## Question

I have 1.4 nm SiON capacitors that I ramp from zero volts at 0.1 V/s until they break. Each one gives me a breakdown voltage $V_b$. What I need is the time the same capacitor would have lasted at a constant voltage $V_0$. I assume that life at constant voltage goes as $V^{-n}$ and that damage accumulates. How do I convert $V_b$ into that time, and how is the Weibull slope of my breakdown voltages related to the Weibull slope of the times to breakdown?

## Answer

For a linear ramp $V=Rt$ that starts at zero, the equivalent time at constant $V_0$ is

$$t_0=\frac{V_b^{\,n+1}}{R\,(n+1)\,V_0^{\,n}} .\tag{1}$$

If the times at constant voltage are Weibull distributed with slope $\beta$, the breakdown voltages are Weibull distributed with slope $(n+1)\beta$. Both statements follow from the premises below.

### 1. Premises and conventions

$V$ is the magnitude of the voltage between the capacitor terminals, in the ramp and at constant stress alike. Polarity, temperature, area and dielectric thickness are the same in both tests. Logarithms are natural.

**P1. Damage with a separable rate.** Each capacitor has a damage variable $x$ that starts at $x=0$ and grows strictly while a voltage is applied, according to

$$\frac{dx}{dt}=g(x)\,r(V),\tag{2}$$

with $g>0$ for $0<x<x_c$ and $r(V)>0$ for $V>0$. Breakdown is the moment at which $x$ first reaches $x_c$. The integral of $1/g$ from 0 to $x_c$ is finite. The function $g$ and the threshold $x_c$ may differ from one capacitor to the next.

**P2. Power law.** At constant voltage the life of each capacitor is proportional to $V^{-n}$, with one exponent $n>0$ for all capacitors and for all voltages from zero to the highest $V_b$.

**P3. Linear ramp.** $V(t)=Rt$ with constant $R>0$, from $t=0$ until breakdown.

**P4. Weibull statistics.** At constant $V_0$ the fraction of capacitors broken by time $t$ is $1-\exp[-(t/\eta_0)^\beta]$. This premise is used from section 5 on.

### 2. From damage to a voltage dose

Divide (2) by $g(x)$ and integrate from the start of stress to breakdown at time $t_b$:

$$\int_0^{x_c}\frac{dx}{g(x)}=\int_0^{t_b} r\big(V(t)\big)\,dt .\tag{3}$$

The left side depends on the capacitor and not on the voltage history. At constant $V$ the right side is $r(V)$ times the life $T(V)$, so

$$T(V)=\frac{1}{r(V)}\int_0^{x_c}\frac{dx}{g(x)} .$$

By P2 this is proportional to $V^{-n}$, hence $r(V)$ is proportional to $V^n$. The constant of proportionality can be absorbed into $g$, which leaves $r(V)=V^n$. Call the left side of (3) $K$. Then

$$\int_0^{t_b}V(t)^n\,dt=K,\qquad T(V)=K\,V^{-n}.\tag{4}$$

$K$ is the dose the capacitor can take, in units of $\mathrm{V}^n\,\mathrm{s}$. Dividing the first relation by $K$ and using the second gives the equivalent form

$$\int_0^{t_b}\frac{dt}{T(V(t))}=1 .$$

Each interval $dt$ uses up the fraction $dt/T$ of the life, and breakdown comes when the fractions add up to one.

Linear addition of life fractions does not require $x$ itself to grow linearly in time. Let $D(t)=\int_0^t V^n\,dt'$ be the dose received so far, and take $x=A\,D^{a}$ with $A>0$ and $0<a\le 1$. Differentiation gives

$$\frac{dx}{dt}=aA\,D^{a-1}V^n=aA^{1/a}\,x^{1-1/a}\,V^n ,$$

which has the form (2). At constant voltage this damage grows as $t^a$, and (4) holds with $K=(x_c/A)^{1/a}$.

### 3. The ramp integral

Put $V=Rt$ into (4). The ramp reaches $V_b$ at $t_b=V_b/R$. With $V$ as the variable of integration, $dt=dV/R$, and

$$K=\frac1R\int_0^{V_b}V^n\,dV=\frac{V_b^{\,n+1}}{R\,(n+1)} .\tag{5}$$

The same capacitor at constant $V_0$ has life $t_0=K V_0^{-n}$ by (4). Inserting (5) gives (1). Since $V_b=Rt_b$, the result can also be written as

$$t_0=\frac{t_b}{n+1}\left(\frac{V_b}{V_0}\right)^{n}.\tag{6}$$

The units are now plain: a time multiplied by a pure number.

Form (6) separates two steps. The first replaces the ramp by a constant stress at its final voltage: setting $V_0=V_b$ gives a life of $t_b/(n+1)$. The second carries that life from $V_b$ to $V_0$ by the power law. Treating the whole ramp time as time spent at $V_b$ would leave out the first step and make the projected life too long by the factor $n+1$.

### 4. Where in the ramp the dose is collected

The dose collected up to a voltage $\lambda V_b$, with $0\le\lambda\le1$, is (5) with $V_b$ replaced by $\lambda V_b$. Its share of the total is therefore

$$\frac{D(\lambda V_b)}{K}=\lambda^{n+1}.\tag{7}$$

Two consequences follow.

First, suppose that the ramp starts at $V_1<V_b$ instead of zero, with no stress before it. The lower limit in (5) becomes $V_1$, and

$$t_0=\frac{V_b^{\,n+1}-V_1^{\,n+1}}{R\,(n+1)\,V_0^{\,n}} .\tag{8}$$

Relative to (1), evaluated at the same $V_b$, the life is multiplied by $1-(V_1/V_b)^{n+1}$.

Second, for $V_0<V_b$ the part of the ramp below $V_0$ supplies the share $(V_0/V_b)^{n+1}$ of the dose. The ramp fixes $K$ through the voltages that supply the dose. The step from there down to $V_0$ rests on P2.

### 5. The Weibull slope

For fixed $R$, $n$ and $V_0$, equation (1) is a strictly increasing map from $V_b$ to $t_0$. A capacitor therefore breaks at or below voltage $v$ in the ramp exactly when its life at $V_0$ is at most

$$t(v)=\frac{v^{\,n+1}}{R\,(n+1)\,V_0^{\,n}} .$$

The two events have the same probability. With P4,

$$P(V_b\le v)=1-\exp\left[-\left(\frac{t(v)}{\eta_0}\right)^{\beta}\right]
=1-\exp\left[-\left(\frac{v}{V_\eta}\right)^{(n+1)\beta}\right],\tag{9}$$

where the scale voltage $V_\eta$ is defined by $t(V_\eta)=\eta_0$, that is

$$V_\eta=\big[R\,(n+1)\,V_0^{\,n}\,\eta_0\big]^{1/(n+1)} .\tag{10}$$

Equation (9) is a Weibull distribution in $v$ with slope

$$\beta_V=(n+1)\,\beta .\tag{11}$$

On a Weibull plot this is a change of horizontal axis. The ordinate $\ln[-\ln(1-F)]$, with $F$ the failed fraction, is the same for $v$ and $t(v)$. Because $\ln t(v)=(n+1)\ln v+\text{const}$, one unit of $\ln v$ covers $n+1$ units of $\ln t$, and the line is steeper by that factor when drawn against $\ln v$.

The slope $\beta$ does not depend on the choice of $V_0$. Changing $V_0$ multiplies every life by the same factor, which changes $\eta_0$ and leaves the exponent in P4 as it was.

### 6. Convert quantiles, not means

Since (1) is increasing, it takes the voltage below which a fraction $F$ has broken to the time by which the same fraction has broken. In particular it takes $V_\eta$ to $\eta_0$; both belong to $F=1-1/e$. For general $F$,

$$v_F=V_\eta\,[-\ln(1-F)]^{1/\beta_V},\qquad t_F=\eta_0\,[-\ln(1-F)]^{1/\beta}.\tag{12}$$

Means do not convert in this way. The function $v^{n+1}$ is strictly convex for $v>0$, so Jensen's inequality for a distribution with nonzero spread gives

$$\langle V_b\rangle^{n+1}<\langle V_b^{\,n+1}\rangle .$$

The mean breakdown voltage put into (1) therefore gives less than the mean life. For Weibull statistics the means are $\langle V_b\rangle=V_\eta\Gamma(1+1/\beta_V)$ and $\langle t_0\rangle=\eta_0\Gamma(1+1/\beta)$, so the ratio of the converted mean to the true mean life is

$$\rho=\frac{\Gamma(1+1/\beta_V)^{\,n+1}}{\Gamma(1+1/\beta)} .\tag{13}$$

### 7. The exponent from two ramp rates

The conversion needs $n$, and ramps at two rates supply it. The distribution of $K$ belongs to the capacitors and not to the ramp. In (10) the product $V_0^{\,n}\eta_0$ is the scale value of $K$, so $V_\eta$ is proportional to $R^{1/(n+1)}$. For two samples from one population, ramped at $R_1$ and $R_2$,

$$n+1=\frac{\ln(R_2/R_1)}{\ln(V_{\eta,2}/V_{\eta,1})} .\tag{14}$$

The logarithm of (1) shows how errors in the inputs carry over to the life:

$$\frac{\partial\ln t_0}{\partial\ln V_b}=n+1,\qquad
\frac{\partial\ln t_0}{\partial n}=\ln\frac{V_b}{V_0}-\frac{1}{n+1}.\tag{15}$$

The first derivative is taken at fixed $n$, the second at fixed $V_b$. The second is positive when $V_b/V_0>e^{1/(n+1)}$; an exponent chosen too large then makes the projected life too long.

### 8. Numerical illustration

Take a model population of 1.4 nm SiON capacitors, ramped from zero at $R=$ 0.1 V/s. The assumed parameters are an exponent $n=$ 40, a scale voltage $V_\eta=$ 3 V and a ramp slope $\beta_V=$ 45. The constant voltage is $V_0=$ 1.4 V. One year is taken as 31557600 s.

**Scale life.** A capacitor that breaks at $V_\eta$ has been ramped for 30 s. By (6) this equals 0.732 s at constant $V_\eta$. The power-law factor $(V_\eta/V_0)^n$ is 1.74 × 10¹³, so

$\eta_0=$ 1.27 × 10¹³ s, or 4.03 × 10⁵ years.

**Slope.** Equation (11) gives $\beta=\beta_V/(n+1)=$ 1.10.

**Early failures.** For a failed fraction $F=$ 0.0001, equation (12) gives $v_F=$ 2.44 V in the ramp and $t_F=$ 91.3 years at $V_0$. Putting $v_F$ directly into (1) gives 91.3 years, the same time by the other route. This applies to capacitors of the ramped area.

The curve for the life is far steeper than the one for the breakdown voltage, and the two cross at $F=1-1/e$, where both quantiles equal their scale values. Plotted are $v_F/V_\eta$ and $t_F/\eta_0$ from (12) against the failed fraction, with $n=$ 40 and $\beta_V=$ 45 held fixed. At $F=$ 0.0001 the voltage is still 0.815 of its scale value, while the life is down to 2.27 × 10⁻⁴ of its own.

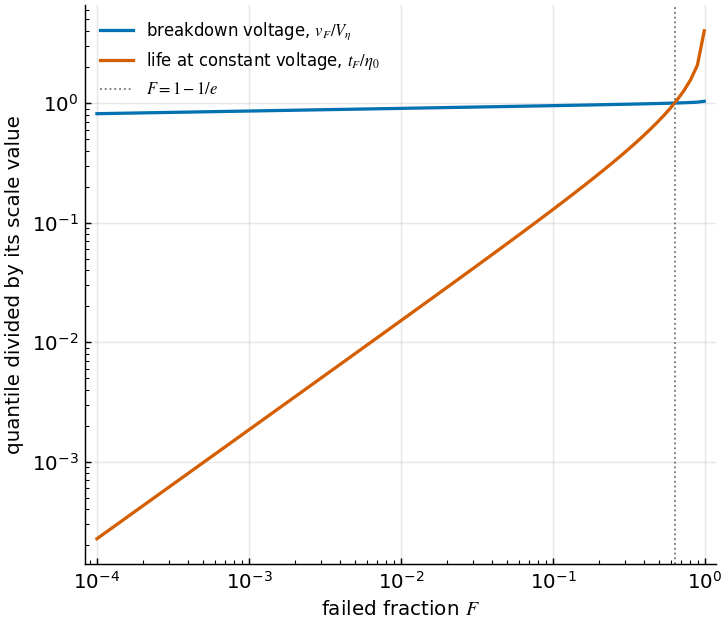

**Origin of the dose.** By (7), a capacitor that breaks at $V_\eta$ collects the fraction 0.987 of its dose in the last tenth of the ramp. The part of the ramp below $V_0$ supplies the fraction 2.69 × 10⁻¹⁴.

**Mean instead of quantile.** Equation (13) gives $\rho=$ 0.622: the mean breakdown voltage, converted by (1), yields this fraction of the mean life.

**Sensitivity.** A breakdown voltage read one percent too high multiplies the projected life by 1.50. With $n=$ 38 in place of 40 and the same $V_\eta$, the scale life is multiplied by 0.229.

**Check on the exponent.** At ten times the ramp rate, the model with $n=$ 40 puts the scale voltage at 3.17 V. A second ramp at that rate thus tests the assumed exponent through (14).

For this model population, the ramp result converts to a scale life of 4.03 × 10⁵ years at 1.4 V, with a Weibull slope in time of 1.10.